Hi Noor,

For your total electron spin around one local spin, I'd use the fading edge, unless you can place the cutoff $R$ very exactly. The curves are for free electrons with Fermi wave number $k_F = 1.2$ Å$^{-1}$, to first order in the exchange. The full total is the Pauli spin, so panel (c) shows directly what each cutoff costs you.

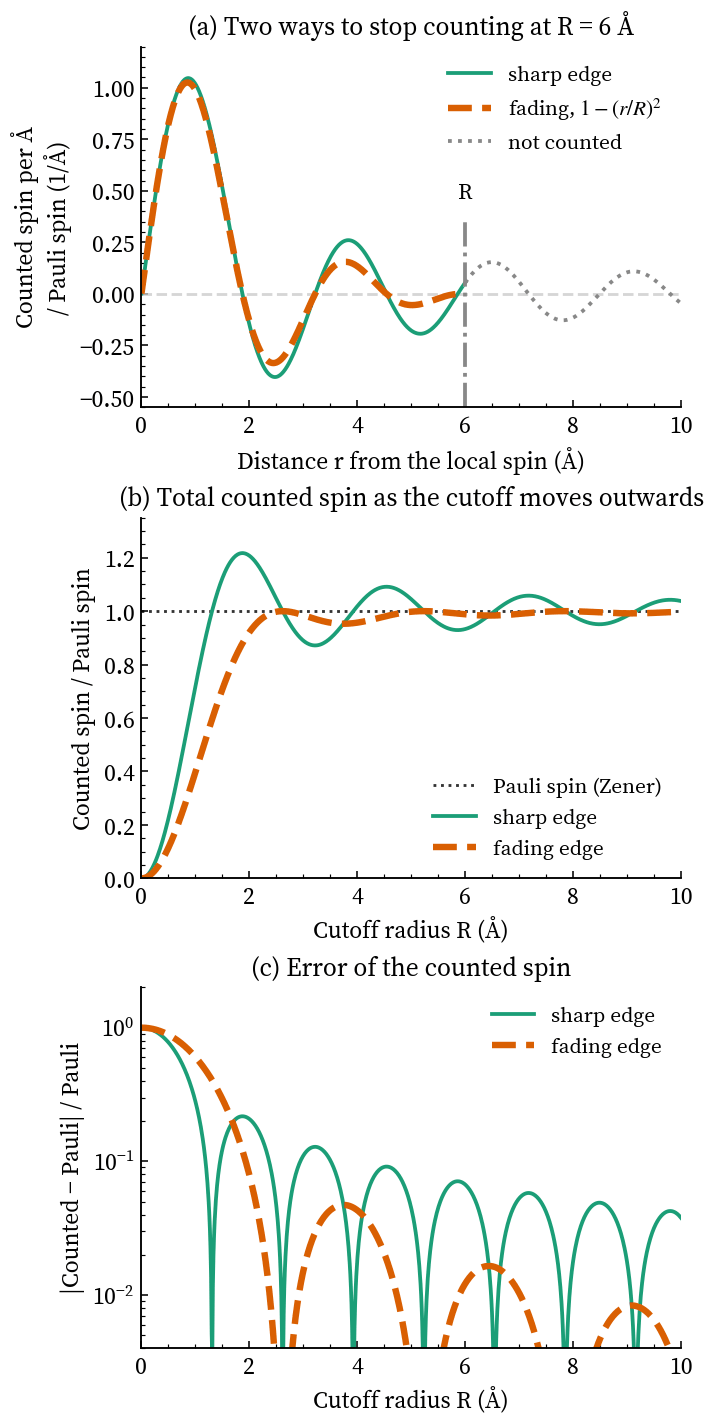

**Sharp edge:** best at very small $R$, and also in the narrow teal dips that fall under an orange hump, such as the one near 6.5 Å. The dips come every $\pi/(2k_F) \approx 1.3$ Å, so you need to know $k_F$ well to hit one. Elsewhere you cut through an uncancelled oscillation. The teal humps follow $1/(2k_FR)$, so a guaranteed 2% error needs $R \approx 1/(2.4 \times 0.02) \approx 21$ Å.

**Fading edge:** best when $R$ can't be tuned. It weakens the outer oscillations before they are cut, and its humps shrink roughly as $1/R^2$. The price is that it also underweights the core, which is why orange starts out worse.

For your 2% target, follow orange in (c) to where it drops below 0.02 for the last time. Any $R$ beyond that point will do, and your 6 Å of data reach it.

Best,
Tomasi